# Two yardsticks for smoothing

A depth profile recovered from photoelectron intensities must be smoothed, because the data fix only a few of its features. One minimises $J=R+\alpha^2E$, where $R$ is the squared misfit in units of the noise, $E$ measures the steepness of the profile, and $\alpha$ sets the price of steepness. The example is a simulated film with sharp interfaces, hafnium oxide on silicon oxide on silicon, giving 42 noisy intensities.

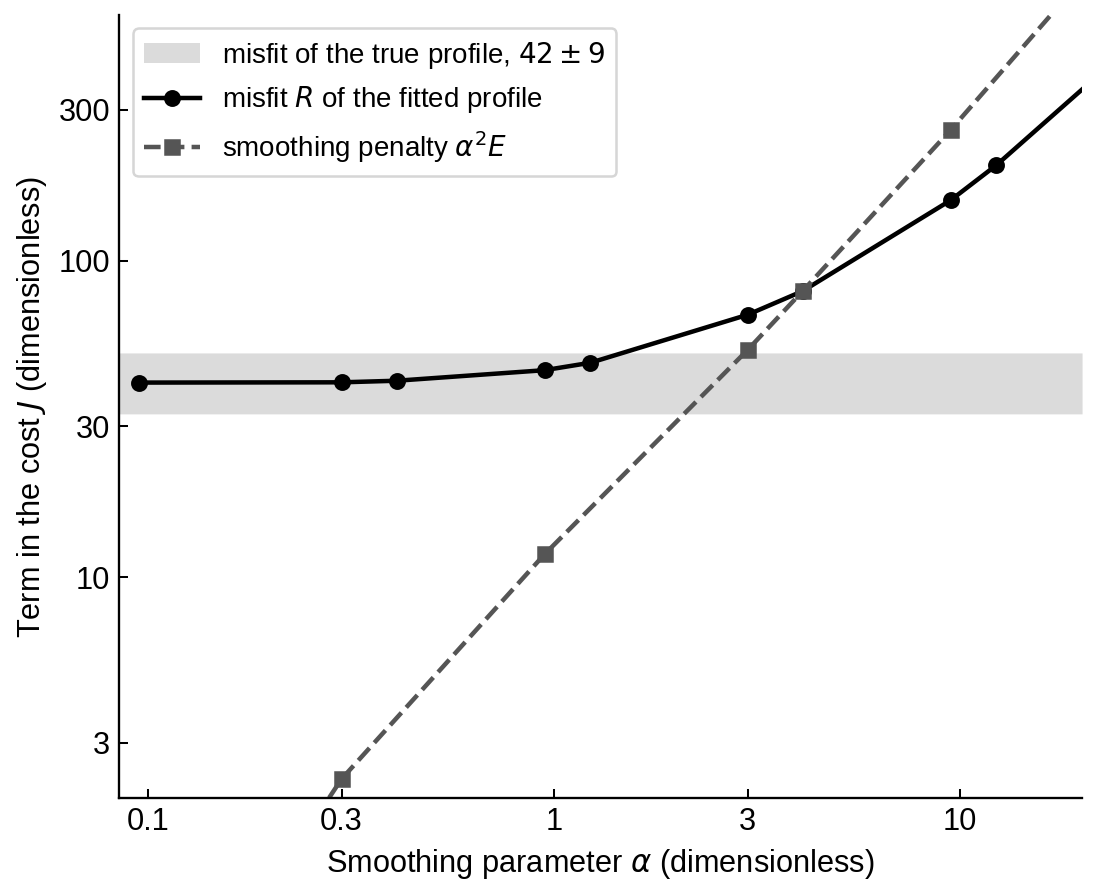

## Reading the terms

Start with the grey band. Each datum contributes about 1 to the misfit of the true profile, so the total should be near 42, with standard deviation $\sqrt{2\times42}\approx9$.

Now follow the solid curve. On its flat left part, very different values of $\alpha$ fit equally well, so the misfit cannot choose among them. The data stay the same, so the rise further right comes from smoothing alone. By $\alpha=3$ the misfit is nearly three standard deviations above 42, more than noise would readily explain.

The dashed line shows what smoothing does to the profile. At fixed $E$ it would rise a hundredfold per decade of $\alpha$. Between the squares near 0.95 and 9.5 it rises only from about 12 to 260, a factor of 22. Hence $E$ has fallen by a factor of $100/22\approx4.5$: the profile has flattened.

## What the crossing knows

A common rule takes the $\alpha$ at which the two curves cross. Read the height there, subtract 42 and divide by 9: the misfit is about four standard deviations too high. The rule has oversmoothed this film. To meet the solid curve, the dashed line must climb above 40, and by then the misfit has left the band.

Nothing in the rule can notice this. Double every assumed noise level, keeping the data. Both curves slide down by a factor of 4 and left by a factor of 2. They cross at the same profile as before, but now below the band, which has not moved. The crossing compares the two terms only with each other, which serves when the noise level is unknown; the band uses that level when it is known.